# A kinetic error and its gain

Fresh plot of a model contact between two closed shells: two doubly occupied orbitals, each falling off as $e^{-\kappa r}$, with centres a distance $R$ apart. Everything is evaluated at the midpoint, where the electron density $\rho$ has zero gradient.

I want to know how well Abramov's formula does there. It estimates the kinetic energy density $G$ from the density and its Laplacian $L=\nabla^2\rho$ alone; in atomic units, at zero gradient,

$$G_A = 2.871\,\rho^{5/3} + \frac{L}{6}.$$

The potential energy density follows from $V = L/4 - 2G$, or $V_A$ if $G_A$ is used. "Exact" means calculated directly from the model's orbitals.

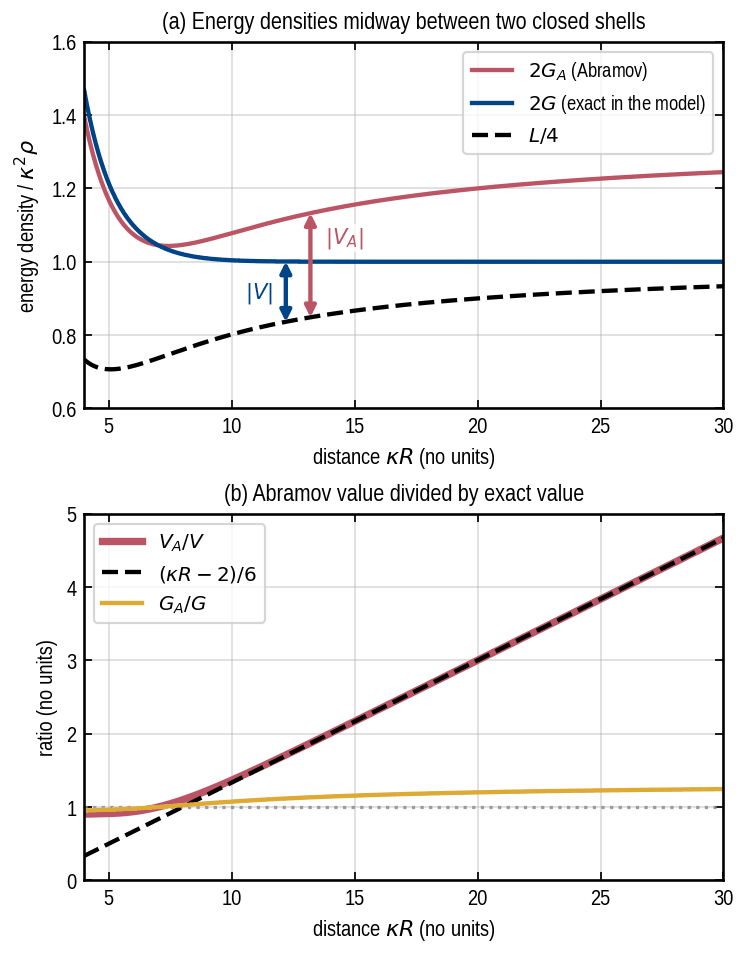

What catches my eye is the right half of (b). The yellow kinetic ratio is levelling off, while the salmon potential ratio climbs in a straight line. Yet the only thing wrong with $V_A$ is the $G_A$ inside it.

Possible explanation: $V$ is a small difference between two large terms, and the difference shrinks with distance. In (a), $|V|$ is the gap between the blue and dashed curves, and that gap closes towards the right.

Quick test at $\kappa R=20$. In (a), the step from blue up to salmon is the error in $2G$. The step from dashed up to blue is $|V|$ itself, and it fits into the first step twice. So $|V_A|$ should be $|V|$ plus two more of the same. The salmon line in (b) agrees.

Now for the rule. Once the orbitals hardly overlap, $2G$ settles at $\kappa^2\rho$, the flat blue stretch. The dashed curve stays below it by a fraction $2/\kappa R$, because the tails are spherical: their sideways curvature lowers the Laplacian, and fades as the spheres grow. Hence

$$\text{relative error of }V \;\simeq\; \frac{\kappa R}{2}\times\text{relative error of }G .$$

The factor $\kappa R/2$ acts like the gain of an amplifier. Check at the right edge: the gain is 15, and yellow stands just under 1.25, an error just under 0.25. That puts $V_A/V$ just under $1+15\times0.25=4.75$. Good.

But why is the salmon line straight when yellow still bends? At large distance the density term in $G_A$ has died away exponentially, leaving $L/6$. Then

$$\frac{G_A}{G}-1 \simeq \frac13-\frac{8}{3\kappa R}.$$

Multiply by the gain: the first term becomes $\kappa R/6$, and the second becomes a constant, $-4/3$. The bend in yellow turns into a mere vertical shift. Adding 1 gives $(\kappa R-2)/6$, the dashed line in (b).

The same picture accounts for the meeting point near $\kappa R=7$. Where salmon crosses blue in (a), the kinetic error is zero, and no gain can amplify zero. Both ratios in (b) therefore pass through 1 together. This is a compensation between the two terms of $G_A$, so it says little about the formula's accuracy elsewhere.

One thing to keep in mind: (a) is divided by $\kappa^2\rho$, and $\rho$ itself decays exponentially. The relative error of $V_A$ grows along the line, while the absolute error at large distance dwindles with the density.

**New case, for whoever reads this next.** Suppose another approximate formula gives $G$ 20% too low at every distance, with $L$ still exact. Where does its potential energy density vanish?

By the rule, that happens when the error of $V$ reaches 100%: set $0.20\times\kappa R/2=1$ and solve for $\kappa R$. Then check it with a ruler. The flat part of the blue curve in (a) drops to the grid line at 0.8; find where the dashed curve meets that line. To the left of the meeting point $V$ is too weak but still negative. To the right it comes out positive, the wrong sign, from a kinetic error that never changed.